# How a large-$U$ antiferromagnet responds when one parameter changes

## The model and the question

Take a model array of quantum dots in a two-dimensional semiconductor channel. The dots form an infinite honeycomb lattice, each dot has one orbital, and there is one electron per dot on average (half filling). The array is described by the Hubbard Hamiltonian

$$H=-\sum_{\langle ij\rangle,\sigma}t_{ij}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right)+U\sum_i n_{i\uparrow}n_{i\downarrow}.$$

Here $c^\dagger_{i\sigma}$ creates an electron of spin $\sigma$ on site $i$, and $n_{i\sigma}$ counts such electrons. The first sum runs once over each nearest-neighbour bond, with tunnelling amplitude $t_{ij}$. The charging energy $U>0$ is paid when two electrons share a dot. Energies are measured from the mean orbital energy. The lattice is bipartite: it splits into two equal sublattices, A and B, and every bond joins an A site to a B site. Each site has $z$ neighbours, with $z=3$ for the honeycomb.

In the reference state every bond has the assumed amplitude $t$ = 1 meV, the ratio $U/t$ is 12, and the temperature is zero. All numbers below belong to this model. We follow four outputs:

- the staggered moment $m$, the magnitude of $\langle n_{i\uparrow}-n_{i\downarrow}\rangle$, whose sign alternates between A and B;
- the gap $E_g$ between filled and empty levels;
- the ground-state energy per site $e$;
- the Hartree–Fock Néel temperature $T_N$, at which $m$ vanishes.

**Question.** With $g$ = 0.1, find the sign and size of the response to each of these changes, made one at a time.

1. The charging energy rises to $(1+g)U$.
2. Every tunnelling amplitude rises to $(1+g)t$.
3. Bonds of one direction get $(1+2g)t$ and the others $(1-g)t$, which keeps the mean amplitude fixed.
4. The dots are rearranged into a square lattice, $z=4$, at the same $t$ and $U$.
5. The A orbitals are raised by $W/2$ and the B orbitals lowered by $W/2$, with $W=gU$. Find the shifts of $m$, $E_g$ and $e$.
6. The array is warmed to $k_BT=4t^2/U$, where $k_B$ is Boltzmann's constant. Find the shift of $m$.

## The Hartree–Fock equations

We use the collinear Hartree–Fock approximation, in which each electron feels the average density of the opposite spin:

$$n_{i\uparrow}n_{i\downarrow}\to\langle n_{i\uparrow}\rangle n_{i\downarrow}+n_{i\uparrow}\langle n_{i\downarrow}\rangle-\langle n_{i\uparrow}\rangle\langle n_{i\downarrow}\rangle .$$

On A sites we set $\langle n_\uparrow\rangle=(1+m)/2$ and $\langle n_\downarrow\rangle=(1-m)/2$, and on B sites the reverse. An up electron then sees the level $U/2-\Delta$ on A and $U/2+\Delta$ on B, where $\Delta=Um/2$. A down electron sees the same levels with A and B exchanged.

Let $\mathbf d_b$ be the vectors from an A site to its $z$ neighbours and $t_b$ the amplitudes on those bonds. At wavevector $\mathbf k$, tunnelling couples the two levels with a matrix element of magnitude

$$\varepsilon=\Big|\sum_b t_b\,e^{i\mathbf k\cdot\mathbf d_b}\Big|.$$

The resulting two-by-two problem has the eigenvalues $U/2\pm E$, with $E=\sqrt{\varepsilon^2+\Delta^2}$. These bands are symmetric about $U/2$, so half filling puts the chemical potential there.

For an up electron in the lower band, the weight on A exceeds that on B by $\Delta/E$. In the upper band the excess is reversed. The Fermi occupations of the two bands differ by $\tanh(E/2k_BT)$. Writing $\langle\cdots\rangle_k$ for the Brillouin-zone average, self-consistency requires

$$m=\frac{2\Delta}{U}=\left\langle\frac{\Delta}{E}\tanh\frac{E}{2k_BT}\right\rangle_k. \tag{1}$$

At $T=0$ the two lower bands, one for each spin, together hold one electron per site. Their energy per site is $U/2-\langle E\rangle_k$. The constant in the decoupling subtracts $U(1-m^2)/4$, which leaves

$$e=\frac U4+\frac{\Delta^2}{U}-\langle E\rangle_k. \tag{2}$$

Dividing Eq. (1) by $m$ and letting $m\to0$ gives the condition for $T_N$:

$$1=\frac U2\left\langle\frac{\tanh(\varepsilon/2k_BT_N)}{\varepsilon}\right\rangle_k. \tag{3}$$

The gap is $E_g=2\Delta$ provided that $\varepsilon$ vanishes somewhere in the zone. On the honeycomb lattice the three terms in $\varepsilon$ can cancel when the three amplitudes can form the sides of a triangle, which holds for every case here. On the square lattice of unit spacing, $\varepsilon=2t|\cos k_x+\cos k_y|$ also has zeros.

## The large-$U$ limit

We now expand in $\varepsilon$, on the premise that its maximum, $\sum_b t_b$, lies below both $\Delta$ and $\pi k_BT_N$, so that the series converge. The lattice enters through the moments $M_n=\langle\varepsilon^n\rangle_k$. In $\varepsilon^2$ the cross terms between different bonds average to zero, so

$$M_2=\sum_b t_b^2,$$

which is $zt^2$ for equal bonds.

**Moment and gap.** At $T=0$, Eq. (1) becomes

$$m=1-\frac{M_2}{2\Delta^2}+\frac{3M_4}{8\Delta^4}-\cdots. \tag{4}$$

To lowest order $m=1$ and $\Delta=U/2$. Inserting this value in the second term gives $m\simeq1-2M_2/U^2$, and the gap follows from $E_g=Um$.

**Energy.** With $\langle E\rangle_k\simeq\Delta+M_2/2\Delta$, Eq. (2) becomes

$$e\simeq\frac{(\Delta-U/2)^2}{U}-\frac{M_2}{2\Delta}.$$

Since $\Delta-U/2\simeq-M_2/U$, the first term is of order $M_2^2/U^3$. The leading contribution is the second term, $-M_2/U$.

**Néel temperature.** With $\tanh x\simeq x-x^3/3$, Eq. (3) reads

$$k_BT_N\simeq\frac U4\left[1-\frac{M_2}{12(k_BT_N)^2}\right],$$

and we insert the lowest-order value $k_BT_N=U/4$ on the right.

Together, the results are

$$m\simeq1-\frac{2M_2}{U^2},\qquad E_g\simeq U-\frac{2M_2}{U},\qquad e\simeq-\frac{M_2}{U},\qquad k_BT_N\simeq\frac U4-\frac{M_2}{3U}. \tag{5}$$

For equal bonds they give $m\simeq1-2zt^2/U^2$, $2\Delta\simeq U-2zt^2/U$ and $e\simeq-zt^2/U$, while $k_BT_N$ tends to $U/4$.

These formulas can be read as virtual tunnelling. An electron reaches each neighbour with amplitude $t_b/U$, so it is away from home with probability $M_2/U^2$. Each site loses that much majority spin and gains as much minority spin, which accounts for the factor 2 in $m$. Each bond lowers the electron's energy by $t_b^2/U$, and the sum over bonds is $e$.

## The same energy from coupled spins

Consider two dots joined by one bond, with one electron on each. In a triplet state the Pauli principle blocks tunnelling, and the energy stays zero. The singlet couples, with a matrix element of magnitude $\sqrt2\,t_b$, to each of the two states that have both electrons on one dot. Those states lie at energy $U$, so second-order perturbation theory lowers the singlet by the exchange energy

$$J_b=\frac{2t_b^2}{U}+\frac{2t_b^2}{U}=\frac{4t_b^2}{U}.$$

For dimensionless spin-1/2 operators, $\mathbf S_i\cdot\mathbf S_j-1/4$ equals $-1$ in the singlet and $0$ in the triplet. At second order the bonds contribute independently, so

$$H_{\rm spin}=\sum_{\langle ij\rangle}J_{ij}\left(\mathbf S_i\cdot\mathbf S_j-\tfrac14\right).$$

In the Néel state, with all A spins up and all B spins down, the bracket averages to $-1/2$. There are $z/2$ bonds per site. For equal bonds, with $J=4t^2/U$, the energy per site is therefore $-zJ/4=-zt^2/U$, the Hartree–Fock value of Eq. (5).

The two descriptions give different temperature scales. In the Weiss mean-field treatment of $H_{\rm spin}$, each spin feels the average $\pm m/2$ of its neighbours. Its two orientations then differ in energy by $(m/2)\sum_bJ_b$, so that

$$m=\tanh\frac{m\sum_bJ_b}{4k_BT}.$$

A nonzero solution exists when the initial slope of the right side exceeds one, that is, below the temperature

$$k_BT_W=\frac14\sum_bJ_b=\frac{M_2}{U}. \tag{6}$$

For equal bonds this is $zJ/4$, of order $J$, whereas $k_BT_N$ is of order $U$.

The difference comes from the way each description reaches $m=0$. In the Hartree–Fock state a site is doubly occupied with probability $(1-m^2)/4$, so removing $m$ raises the charging energy to $U/4$ per site. In the spin model the moments stay intact and point at random, at a cost of $zJ/8$ per site. Thus $T_N$ measures the energy needed to destroy the moments, and $T_W$ the energy needed to misalign them.

By the Mermin–Wagner theorem, an infinite two-dimensional spin model with isotropic short-range exchange has no long-range order at $T>0$. We therefore use $T_W$ as a measure of the spin coupling and do not identify it with a transition of the array.

## Reference values

In the tables, "predicted" refers to the large-$U$ formulas. "Solved" refers to a numerical solution of the self-consistent equations on the lattice.

| Output | Predicted | Solved |
|---|---|---|
| $m$ | 0.9583 | 0.9592 |
| $E_g$ (meV) | 11.50 | 11.51 |
| $e$ (meV) | −0.250 | −0.247 |
| $T_N$ (K) | 33.8 | 33.8 |

The exchange energy is $J$ = 0.333 meV, and $T_W$ = 2.90 K. The solved $T_N$ is 11.7 times $T_W$.

## Changes 1 to 4: reasoning first

Equations (5) and (6) sort the outputs into two groups. The gap and $T_N$ are set by $U$, with a small subtraction due to tunnelling. The moment deficit $1-m$, the binding energy $|e|$ and $T_W$ are proportional to $M_2$ and would vanish without tunnelling. For each change it is enough to ask what happens to $U$ and to $M_2$. Below, $\delta$ means the changed value minus the reference value.

### Change 1: a larger charging energy

A visit to a neighbour becomes more costly, so the electrons stay closer to home and **$m$ rises**. The deficit scales as $U^{-2}$ and falls by 17.4 %. The deficit was 0.0417 to begin with, so the gain in $m$ is 0.00723.

**The gap rises**, by more than the increase of $U$, because the subtracted term $2M_2/U$ shrinks at the same time. **The energy rises** toward zero: $|e|$, $J$ and $T_W$ all scale as $1/U$ and fall by 9.09 %. In contrast, **$T_N$ rises** by 10.5 %. The moments become larger and harder to destroy, but more weakly coupled to one another.

### Change 2: stronger tunnelling on every bond

Now $U$ is fixed and $M_2$ is multiplied by $(1+g)^2$, an increase of 21 %. The deficit $1-m$, the binding energy and $T_W$ grow by that same percentage. Hence **$m$ falls and $e$ falls**.

**The gap and $T_N$ also fall**, but through their small subtracted terms. The gap loses 0.91 % and $T_N$ loses 0.60 %. The tunnelling amplitude thus changes the spin coupling by a far larger fraction than it changes the gap.

### Change 3: unequal bonds with the same mean

The outputs depend on the sum of the squared amplitudes, which becomes

$$M_2=t^2\left[(1+2g)^2+2(1-g)^2\right]=3t^2(1+2g^2).$$

The term linear in $g$ cancels. What remains is positive for either sign of $g$, so **all four outputs fall, as in change 2, but at second order in $g$**. Here $M_2$ grows by 2.0 %, and each shift is 0.095 times its value in change 2.

The individual exchange energies do respond at first order. The strong bond gains 44 % and each weak bond loses 19 %. These changes largely cancel in the sum over bonds.

### Change 4: a fourth neighbour

Each bond keeps its $J$, but every electron has one more place to visit. Then $M_2$ rises from $3t^2$ to $4t^2$, and $1-m$, $|e|$ and $T_W$ each grow by one third. **All four outputs fall**, with shifts 1.59 times those of change 2.

## Changes 1 to 4: calculation

The predicted rows are differences of Eq. (5). The solved rows come from Eqs. (1) to (3), solved again for each changed array.

| Change | $\delta m$ | $\delta E_g$ (meV) | $\delta e$ (meV) | $\delta T_N$ (K) |
|---|---|---|---|---|
| 1, predicted | 0.00723 | 1.25 | 0.0227 | 3.57 |
| 1, solved | 0.00697 | 1.24 | 0.0219 | 3.57 |
| 2, predicted | −0.00875 | −0.105 | −0.0525 | −0.203 |
| 2, solved | −0.00838 | −0.101 | −0.0510 | −0.203 |
| 3, predicted | −8.33 × 10⁻⁴ | −0.0100 | −0.00500 | −0.0193 |
| 3, solved | −8.71 × 10⁻⁴ | −0.0105 | −0.00501 | −0.0203 |
| 4, predicted | −0.0139 | −0.167 | −0.0833 | −0.322 |
| 4, solved | −0.0108 | −0.130 | −0.0759 | −0.289 |

Every predicted sign is confirmed. For changes 1 to 3 the sizes agree to within a tenth. For change 4 the prediction overstates all four shifts.

The next order accounts for most of the discrepancy in $m$. Inserting $\Delta\simeq(U/2)(1-2M_2/U^2)$ in Eq. (4) gives

$$m\simeq1-\frac{2M_2}{U^2}+\frac{6M_4-8M_2^2}{U^4}.$$

For equal bonds, $M_4/t^4$ counts the four-step walks that return to their starting site. Of these, $z(2z-1)$ retrace their own steps. The honeycomb has no loops of four bonds, so its count is 15. The square lattice has 28 retracing walks and 8 that circle a square, or 36 in all.

The last term is therefore $18t^4/U^4$ on the honeycomb and $88t^4/U^4$ on the square lattice. Including it changes the predicted $\delta m$ to −0.0105, within a twentieth of the solved value.

## Change 5: an offset between the sublattices

**Reasoning.** Moving an electron from a raised A site onto an occupied B site now costs $U-W$, and the opposite move costs $U+W$. The cheaper move sets the gap, so **$E_g$ falls by about $W$**, a first-order effect.

The moment and the energy receive contributions from both moves, and the terms linear in $W$ cancel. Both $1/x$ and $1/x^2$ are convex for $x>0$, so the cheaper move gains more than the dearer one loses. Hence **$m$ and $e$ fall at second order in $W$**.

**Calculation.** The two spins now need separate polarisations. Let $p_\uparrow$ be the excess of up-spin density on A over B, and $p_\downarrow$ the excess of down-spin density on B over A. The decoupling gives each spin its own two-level problem, with $E_\sigma=\sqrt{\varepsilon^2+\Delta_\sigma^2}$ and

$$2\Delta_\uparrow=Up_\downarrow-W,\qquad 2\Delta_\downarrow=Up_\uparrow+W,\qquad p_\sigma=\left\langle\frac{\Delta_\sigma}{E_\sigma}\right\rangle_k.$$

The mean double occupancy is $(1-p_\uparrow p_\downarrow)/4$, and for $W>0$ the outputs are

$$m=\frac{p_\uparrow+p_\downarrow}{2},\qquad E_g=2\Delta_\uparrow,\qquad e=\frac U4(1+p_\uparrow p_\downarrow)-\frac{\langle E_\uparrow+E_\downarrow\rangle_k}{2}.$$

Provided that $\Delta_\uparrow$ still exceeds the largest $\varepsilon$, the expansion in Eq. (4) applies to each spin. It gives $p_\uparrow\simeq1-2M_2/(U-W)^2$ and $p_\downarrow\simeq1-2M_2/(U+W)^2$. In $e$, the terms linear in $1-p_\sigma$ cancel, leaving $-M_2/4\Delta_\uparrow-M_2/4\Delta_\downarrow$. Therefore

$$m\simeq1-\frac{M_2}{(U-W)^2}-\frac{M_2}{(U+W)^2},\qquad E_g\simeq U-W-\frac{2M_2U}{(U+W)^2},\qquad e\simeq-\frac{M_2U}{U^2-W^2}.$$

The two-dot argument now gives $J=2t^2/(U-W)+2t^2/(U+W)$, so $e$ again equals the Néel energy $-zJ/4$. For $W$ = 1.20 meV the shifts are:

| Change | $\delta m$ | $\delta E_g$ (meV) | $\delta e$ (meV) |
|---|---|---|---|
| 5, predicted | −0.00127 | −1.11 | −0.00253 |
| 5, solved | −0.00100 | −1.12 | −0.00216 |

All three signs are confirmed, and the leading order overstates the two second-order shifts. In the solved model the gap falls by 9.8 % while $|e|$ grows by 0.88 %. In relative terms, the offset changes the gap more than the binding energy, whereas the stronger tunnelling of change 2 changes the binding energy more than the gap.

Which changes move the moment at first order in $g$, and which only at second? The curves show the predicted $\delta m$ for changes 1, 2, 3 and 5, starting from the honeycomb array with $U/t$ = 12 at zero temperature, and the points are the solved values at $g$ = 0.1. The shifts for changes 1 and 2 cross zero with opposite slopes, whereas unequal bonds and the sublattice offset have no slope at $g=0$ and lower $m$ for either sign of $g$.

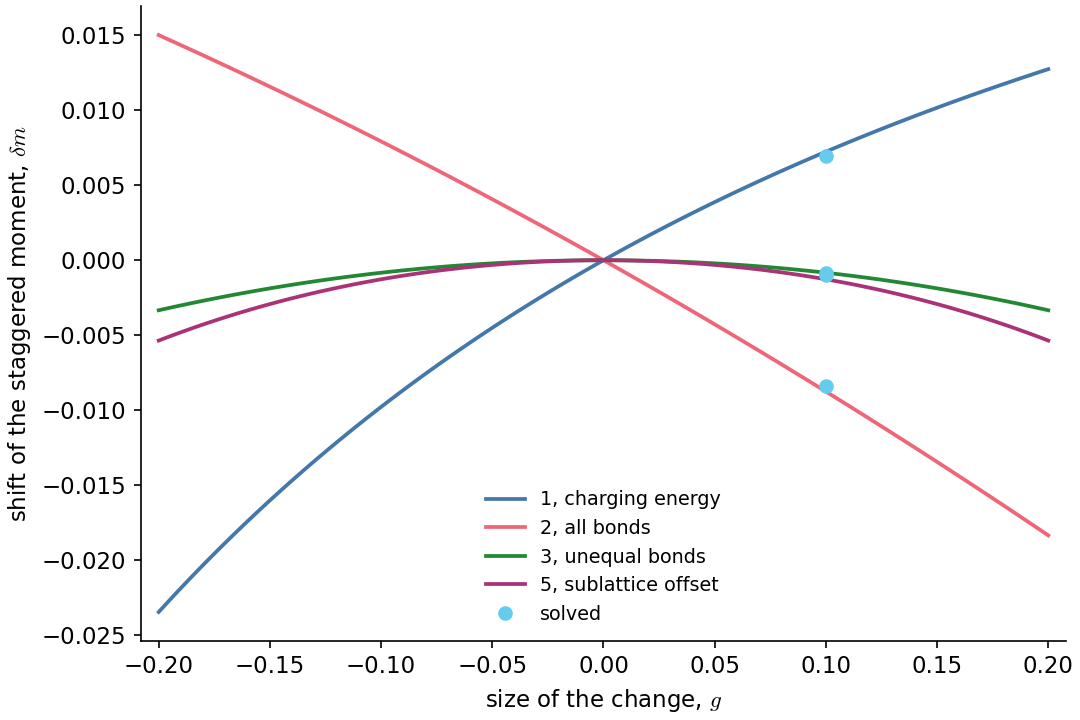

## Change 6: warming to the exchange energy

**Reasoning.** The condition $k_BT=J$ corresponds to 3.87 K. In Eq. (1), temperature reduces $m$ by exciting electrons across the gap. The bands lie about $U/2$ from the chemical potential, and $\tanh x\simeq1-2e^{-2x}$ for large $x$. So **$m$ falls by an exponentially small amount**:

$$\delta m\approx-2\exp\left(-\frac{U}{2k_BT}\right)=-2\exp\left(-\frac{U^2}{8t^2}\right).$$

**Calculation.** This estimate gives −3.0 × 10⁻⁸, and solving Eq. (1) gives −3.7 × 10⁻⁸. The Hartree–Fock moment changes by less than one part in a million.

The same temperature lies above $k_BT_W=3J/4$, so the Weiss equation for the spin model gives $m=0$. The small Hartree–Fock response therefore expresses the survival of the moment on each dot. It does not establish that the moments remain aligned.

## Combining the changes

Changes 2, 3 and 4 all act through $M_2$ at fixed $U$. By Eqs. (5) and (6), their leading shifts are tied together:

$$U\,\delta m=\delta E_g=2\,\delta e=6k_B\,\delta T_N=-2k_B\,\delta T_W=-\frac{2\,\delta M_2}{U}.$$

One of these shifts fixes the other four. In each of changes 1 to 4, $T_N$ and $T_W$ move in opposite directions, so adjusting $U$ or $t$ alone to raise $T_N$ weakens the spin coupling.

Making changes 1 and 2 together multiplies the whole Hamiltonian by $1+g$. The ratio $U/t$ and the ground-state moment then stay fixed, while $E_g$, $|e|$, $T_N$ and $T_W$ all grow by the factor $1+g$.